CLOSED THREE-ELECTRON GAUSSIAN INTEGRALS

1. Premises and conventions

Atomic units are used, with lengths in bohr and energies in hartree. Three electrons have position vectors x₁, x₂, x₃ and separations rᵢⱼ = |xᵢ − xⱼ|. An integral with the measure dX = d³x₁ d³x₂ d³x₃ runs over all nine coordinates. The basis functions are real s-type Gaussians with positive exponents, and the operators to be integrated act by multiplication. In a matrix element each electron therefore carries the product of one bra function and one ket function.

Predict: what kind of function is that product when the two factors sit on different centres Y and Z?

It is another s-type Gaussian. Completing the square gives

exp(−α|x − Y|²) exp(−β|x − Z|²) = exp(−αβ|Y − Z|²/(α + β)) exp(−(α + β)|x − R|²),

with R = (αY + βZ)/(α + β). The first factor on the right is a constant and leaves the integral. It is thus enough to treat the three unnormalised densities

ρ₁ = exp(−p|x₁ − R₁|²),
ρ₂ = exp(−q|x₂ − R₂|²),
ρ₃ = exp(−s|x₃ − R₃|²),

with p, q, s > 0.

Two tools follow from the one-dimensional Gaussian integral. For a > 0, a vector k and a distance r > 0,

∫ exp(−a|x|² + 2k·x) d³x = (π/a)^(3/2) exp(|k|²/a),   (1)

1/r = (2/√π) ∫₀^∞ exp(−t²r²) dt.   (2)

The Boys function of order zero is defined by

F₀(T) = ∫₀¹ exp(−Ty²) dy = (1/2) √(π/T) erf(√T),   (3)

where erf(z) = (2/√π) ∫₀^z exp(−v²) dv and F₀(0) = 1.

By (1), the integral of ρ₁ρ₂ρ₃ is N = (π³/(pqs))^(3/2). Angle brackets denote the normalised average, ⟨O⟩ = (1/N) ∫ ρ₁ρ₂ρ₃ O dX. Wherever (2) is inserted below, the integrand is non-negative, so Tonelli's theorem permits any order of integration.

2. The potential of one Gaussian density

Take a density of exponent q at the origin. Its potential at a point x, a distance r from the origin, is

V(r; q) = ∫ exp(−q|x′|²)/|x − x′| d³x′.

Predict: which tool turns this into a Gaussian integral, and what integration is left afterwards?

Equation (2) does so, and it leaves an integral over t. With it the exponent becomes −(q + t²)|x′|² + 2t²x·x′ − t²r². Applying (1) and using t⁴/(q + t²) − t² = −qt²/(q + t²) gives

V(r; q) = 2π ∫₀^∞ (q + t²)^(−3/2) exp(−qt²r²/(q + t²)) dt.

Substitute y = t/√(q + t²). Then y runs from 0 to 1, and dy = q(q + t²)^(−3/2) dt absorbs the algebraic factor. By (3),

V(r; q) = (2π/q) F₀(qr²) = (π/q)^(3/2) erf(√q r)/r.   (4)

3. Two Coulomb factors and concentric densities

In this section R₁ = R₂ = R₃ = 0. The integral sought is

J = ∫ ρ₁ρ₂ρ₃/(r₁₂r₁₃) dX.

Predict: in which order should the electrons be integrated, and which two exponents must enter the answer symmetrically?

No factor couples electron 2 to electron 3. At fixed x₁ they can be integrated separately, and each yields a potential of the form (4). Exchanging their labels exchanges q and s, so J is symmetric in these two. The remaining integrand is spherical in x₁:

J = 4π ∫₀^∞ r² exp(−pr²) V(r; q) V(r; s) dr.

The two factors 1/r in the potentials cancel the r² of the volume element. Hence

J = 4π⁴ (qs)^(−3/2) K(√q, √s),   (5)

K(a, b) = ∫₀^∞ exp(−pr²) erf(ar) erf(br) dr.

Predict: what operation on K removes one of the two error functions?

Differentiation with respect to a removes one, because the derivative of an error function is a Gaussian. The differentiated integrand is bounded by the integrable function (2/√π) r exp(−pr²), so the derivative may be taken under the integral sign:

∂K/∂a = (2/√π) ∫₀^∞ r exp(−(p + a²)r²) erf(br) dr.

Now integrate by parts. With λ = p + a², the factor r exp(−λr²) is the derivative of −exp(−λr²)/(2λ). The boundary term vanishes at r = 0 because erf(0) = 0, and at infinity because of the Gaussian. What remains is

∫₀^∞ r exp(−λr²) erf(br) dr = (b/(λ√π)) ∫₀^∞ exp(−(λ + b²)r²) dr = b/(2λ√(λ + b²)).

Therefore

∂K/∂a = b/[√π (p + a²) √(p + a² + b²)].   (6)

Predict: K vanishes at a = 0 and is symmetric in a and b. The quantity z = ab/√(p(p + a² + b²)) has both properties. Which function of z has a derivative proportional to (6)?

The arctangent does. Direct calculation gives

1 + z² = (p + a²)(p + b²)/[p(p + a² + b²)],

∂z/∂a = b(p + b²)/[√p (p + a² + b²)^(3/2)].

In the quotient of the second expression by the first, the factor p + b² cancels:

∂(arctan z)/∂a = b√p/[(p + a²) √(p + a² + b²)].

This is √(πp) times (6). Both K and arctan z vanish at a = 0, so the constant of integration is zero and K = (arctan z)/√(πp). Inserting this in (5), with a² = q and b² = s, gives the first result:

J = 4π^(7/2) p^(−1/2) (qs)^(−3/2) arctan √(qs/(p(p + q + s))).   (7)

The arctangent lies between 0 and π/2. Division by N gives the form for normalised densities:

⟨1/(r₁₂r₁₃)⟩ = (4p/π) arctan √(qs/(p(p + q + s))).   (8)

Predict: what should (8) become when q and s both grow without bound?

Electrons 2 and 3 are then confined to the origin, so the average should tend to that of 1/|x₁|². The latter is 4π(p/π)^(3/2) ∫₀^∞ exp(−pr²) dr = 2p. In (8) the arctangent tends to π/2, which gives 2p as well. For three equal exponents the arctangent is arctan(1/√3) = π/6, and the average is 2p/3.

4. Gaussian geminals on all three pairs

From here on the centres R₁, R₂, R₃ are arbitrary. A Gaussian geminal is a Gaussian in the separation of two electrons. Put one on each pair,

G = exp(−γ₁₂r₁₂² − γ₁₃r₁₃² − γ₂₃r₂₃²),

with all γᵢⱼ ≥ 0, and define S = ∫ ρ₁ρ₂ρ₃ G dX.

Predict: for γ₂₃ > 0, electrons 2 and 3 no longer separate at fixed x₁. What property of the integrand still allows a closed result?

Its logarithm is a quadratic polynomial in the coordinates. Expanding rᵢⱼ² = |xᵢ|² − 2xᵢ·xⱼ + |xⱼ|² and collecting terms gives

ρ₁ρ₂ρ₃ G = exp(−Σᵢⱼ Aᵢⱼ xᵢ·xⱼ + 2Σᵢ Bᵢ·xᵢ − C),

where each index runs from 1 to 3. The vectors are B₁ = pR₁, B₂ = qR₂ and B₃ = sR₃, and the constant is C = p|R₁|² + q|R₂|² + s|R₃|². The symmetric 3 × 3 matrix A has the elements

A₁₁ = p + γ₁₂ + γ₁₃,   A₁₂ = −γ₁₂,
A₂₂ = q + γ₁₂ + γ₂₃,   A₁₃ = −γ₁₃,
A₃₃ = s + γ₁₃ + γ₂₃,   A₂₃ = −γ₂₃.

For any real column v = (v₁, v₂, v₃)ᵀ other than zero,

vᵀAv = pv₁² + qv₂² + sv₃² + γ₁₂(v₁ − v₂)² + γ₁₃(v₁ − v₃)² + γ₂₃(v₂ − v₃)² > 0.

Thus A is positive definite, and so is its inverse M = A⁻¹. Expansion of the determinant gives

det A = pqs + pq(γ₁₃ + γ₂₃) + ps(γ₁₂ + γ₂₃) + qs(γ₁₂ + γ₁₃) + (p + q + s)(γ₁₂γ₁₃ + γ₁₂γ₂₃ + γ₁₃γ₂₃).

Predict: which shift of the coordinates removes the linear terms, and with what power will det A appear in S?

Shift to the maximum of the integrand. Write xᵢ = mᵢ + ξᵢ with

mᵢ = Σⱼ Mᵢⱼ Bⱼ.   (9)

Since Σⱼ Aᵢⱼ mⱼ = Bᵢ, the terms linear in ξᵢ cancel, and the exponent becomes

−Σᵢⱼ Aᵢⱼ ξᵢ·ξⱼ + Σᵢⱼ Mᵢⱼ Bᵢ·Bⱼ − C.

By the spectral theorem an orthogonal matrix diagonalises A, with positive eigenvalues λ₁, λ₂, λ₃. Apply it to the electron index, in the same way for each Cartesian component. This transformation preserves the volume element and splits the integral into three of the form (1), each contributing (π/λₖ)^(3/2). The product of the eigenvalues is det A, so the second result is

S = (π³/det A)^(3/2) exp(Σᵢⱼ Mᵢⱼ Bᵢ·Bⱼ − C).   (10)

The power 3/2 is one half for each of the three Cartesian directions. When all γᵢⱼ vanish, A is diagonal, the argument of the exponential is zero, and S = N.

5. One Coulomb factor added to the geminals

The next integral is

U = ∫ ρ₁ρ₂ρ₃ G/r₁₂ dX.

Predict: after (2) is inserted for 1/r₁₂, which of A, Bᵢ and C change?

The new factor exp(−t²r₁₂²) is itself a geminal. It replaces γ₁₂ by γ₁₂ + t² and leaves Bᵢ and C as they were. With the column e = (1, −1, 0)ᵀ, the matrix becomes

A(t) = A + t²eeᵀ,

and U = (2/√π) ∫₀^∞ S(t) dt, where S(t) is (10) evaluated with A(t). Define a number w and a vector d by

w = eᵀMe = M₁₁ − 2M₁₂ + M₂₂,   d = m₁ − m₂.

Here w > 0 because M is positive definite.

The determinant follows from A(t) = A(1 + t²Meeᵀ), with 1 the unit matrix. The matrix in parentheses leaves the two-dimensional space orthogonal to e unchanged and multiplies the column Me by 1 + t²w. Hence

det A(t) = (1 + t²w) det A.

For the inverse, try M − κMeeᵀM with an unknown number κ. Multiplication gives

(A + t²eeᵀ)(M − κMeeᵀM) = 1 + [t² − κ(1 + t²w)] eeᵀM,

so the trial form is the inverse when κ = t²/(1 + t²w). By (9), Σⱼ (eᵀM)ⱼ Bⱼ = m₁ − m₂ = d. The argument of the exponential in (10) therefore falls by κ|d|², and

S(t) = S (1 + t²w)^(−3/2) exp(−t²|d|²/(1 + t²w)).   (11)

Predict: compare (11) with the integrand that led to (4). Which substitution finishes the calculation?

Take y = t√w/√(1 + t²w). It runs from 0 to 1, its differential is dy = √w (1 + t²w)^(−3/2) dt, and the exponent becomes −y²|d|²/w. The third result is

U = S · (2/√(πw)) · F₀(|d|²/w).   (12)

A single Boys function appears because the change in A has rank one: all dependence on t passes through w and |d|².

Without geminals, w = 1/p + 1/q and d = R₁ − R₂. Then (12) reduces to

U = (π/s)^(3/2) · [2π^(5/2)/(pq√(p + q))] · F₀(pq|R₁ − R₂|²/(p + q)),

which is the integral of ρ₃ times the Coulomb repulsion of ρ₁ and ρ₂.

6. The transcorrelated three-body term

Let Ĥ be a many-electron Hamiltonian made of the kinetic energy −(1/2)Σᵢ∇ᵢ² and a multiplicative potential. Let τ be the sum of a smooth pair function uᵢⱼ = u(rᵢⱼ) over all distinct pairs. The transcorrelated Hamiltonian is defined as exp(−τ) Ĥ exp(τ). The potential commutes with exp(τ), and for any smooth function Φ the product rule gives

∇ᵢ²(exp(τ)Φ) = exp(τ)[∇ᵢ²Φ + 2∇ᵢτ·∇ᵢΦ + (∇ᵢ²τ + |∇ᵢτ|²)Φ].

Consequently

exp(−τ) Ĥ exp(τ) = Ĥ − Σᵢ [∇ᵢτ·∇ᵢ + (1/2)∇ᵢ²τ + (1/2)|∇ᵢτ|²].

Predict: which term in the bracket can involve three electrons at once?

The last one can, since the first two are linear in τ and hence are sums over pairs. In the square of ∇ᵢτ = Σ(j ≠ i) ∇ᵢuᵢⱼ, each cross product occurs twice, which cancels the factor 1/2. The three-body part is

W = −Σᵢ Σ(j < k; j, k ≠ i) ∇ᵢuᵢⱼ·∇ᵢuᵢₖ.   (13)

Choose u(r) = −c exp(−γr²) with γ > 0. Then ∇₁u₁₂ = 2cγ(x₁ − x₂) exp(−γr₁₂²), and the integral needed for W is

L = ∫ ρ₁ρ₂ρ₃ ∇₁u₁₂·∇₁u₁₃ dX = 4c²γ² ∫ (x₁ − x₂)·(x₁ − x₃) ρ₁ρ₂ρ₃ G dX,

where G has γ₁₂ = γ₁₃ = γ and γ₂₃ = 0.

Predict: how can the polynomial factor be obtained from (10) without a new integration?

Differentiate with respect to the vectors Bᵢ at fixed A and C. This is allowed because (10) was derived for arbitrary Bᵢ and the Gaussian decay dominates any polynomial. Under the integral sign, the gradient with respect to Bⱼ brings down 2xⱼ. Applied to (10), it gives 2mⱼS. Taking next the divergence with respect to Bᵢ gives 4xᵢ·xⱼ under the integral, and (4mᵢ·mⱼ + 6Mᵢⱼ)S from the closed form, since each of the three Cartesian components contributes 2Mᵢⱼ. Thus

∫ xᵢ·xⱼ ρ₁ρ₂ρ₃ G dX = S [mᵢ·mⱼ + (3/2)Mᵢⱼ].

Expand (x₁ − x₂)·(x₁ − x₃) into four scalar products and apply this formula to each. With

d′ = m₁ − m₃,   w′ = M₁₁ − M₁₂ − M₁₃ + M₂₃,

the result is

L = 4c²γ² S [d·d′ + (3/2)w′].   (14)

7. Numerical illustration: a four-electron model of LiH

All parameters of this model are assumed, and the results belong to the model. The Li centre is at the origin and the H centre is on the z axis at D = 3 bohr. Each centre carries one normalised s-type Gaussian orbital, with exponent α = 2 bohr⁻² on Li and β = 0.2 bohr⁻² on H. The pair function has c = 0.5 and γ = 0.5 bohr⁻². The four-electron function Φ is taken as a simple product, without antisymmetrisation, with two electrons in each orbital.

Squaring an orbital doubles its exponent, so the densities have exponents 4.0 bohr⁻² on Li and 0.40 bohr⁻² on H. For the concentric basis integral with all three densities on H, equation (8) gives ⟨1/(r₁₂r₁₃)⟩ = 0.267 bohr⁻².

Write (X; Y, Z) for a triple in which electron 1, the one shared by both gradients, is on centre X, while electrons 2 and 3 are on Y and Z. For (H; H, Li) the matrix A, in bohr⁻², has the rows

(1.4, −0.50, −0.50),
(−0.50, 0.90, 0),
(−0.50, 0, 4.5),

and det A = 4.32 bohr⁻⁶. By (9), the points m₁, m₂, m₃ lie on the z axis at 1.75, 2.31 and 0.194 bohr. Equation (10) gives ⟨G⟩ = S/N = 0.00553. With w = 1.30 bohr², the Boys argument is |d|²/w = 0.238 and F₀ = 0.926. Equation (12) then gives ⟨G/r₁₂⟩ = U/N = 0.00507 bohr⁻¹.

Predict: four kinds of triple occur in Φ, namely (Li; Li, H), (H; H, Li), (Li; H, H) and (H; Li, Li). For which of them must L be positive?

It must be positive for the last two. When electrons 2 and 3 have the same density, integrating over them produces the same vector field twice, and L is the integral of ρ₁ times the square of that field. Equation (14) gives the following values, with d·d′ and (3/2)w′ in bohr² and L/N in hartree.

(Li; Li, H):  S/N = 0.0293,  d·d′ = −0.161,  (3/2)w′ = 0.127,  L/N = −2.51 × 10⁻⁴
(H; H, Li):  S/N = 0.00553,  d·d′ = −0.864,  (3/2)w′ = 0.556,  L/N = −4.27 × 10⁻⁴
(Li; H, H):  S/N = 0.00205,  d·d′ = 1.44,  (3/2)w′ = 0.0667,  L/N = 7.71 × 10⁻⁴
(H; Li, Li):  S/N = 0.0101,  d·d′ = 0.685,  (3/2)w′ = 0.920,  L/N = 0.00407

In the first two triples m₁ lies between m₂ and m₃, so d and d′ point in opposite directions. Their negative product outweighs (3/2)w′, and L is negative.

Predict: how often does each triple occur in (13)?

There are four choices of the shared electron and three pairs among the others, making 12 terms. In each term the fourth electron integrates to 1. A shared electron on Li has one partner on Li and two on H, which gives (Li; Li, H) twice and (Li; H, H) once. There are two such electrons, and the same count holds with Li and H exchanged. The weights are therefore 4, 4, 2 and 2 in the order listed. Writing ℓ for L/N and including the minus sign of (13),

⟨Φ|W|Φ⟩ = −[4ℓ(Li; Li, H) + 4ℓ(H; H, Li) + 2ℓ(Li; H, H) + 2ℓ(H; Li, Li)].

The two positive integrals outweigh the two negative ones, and the three-body term of the model is −0.00697 hartree, or −190 meV.

The weighted sum over the four triples can be repeated at any distance D, and the figure shows its four terms and their total with α = 2 bohr⁻², β = 0.2 bohr⁻², c = 0.5 and γ = 0.5 bohr⁻² held fixed. The terms from (Li; H, H) and (H; Li, Li) are negative at every distance, and the latter is the largest in magnitude at short distances. Since d·d′ is proportional to D² while w′ does not depend on D, the terms from (H; H, Li) and (Li; Li, H) turn positive beyond 2.41 and 2.66 bohr respectively, and from there on they oppose the other two.

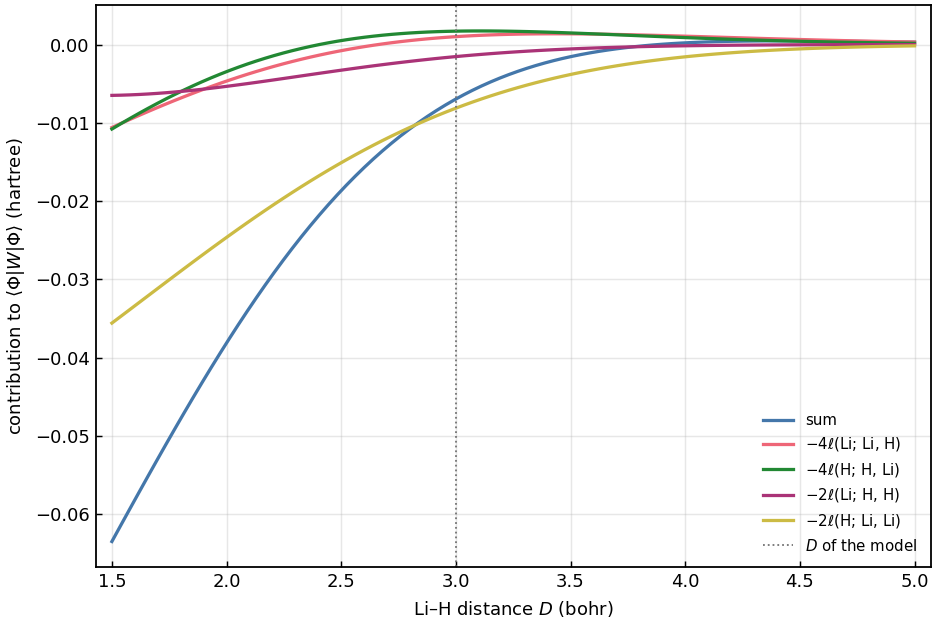

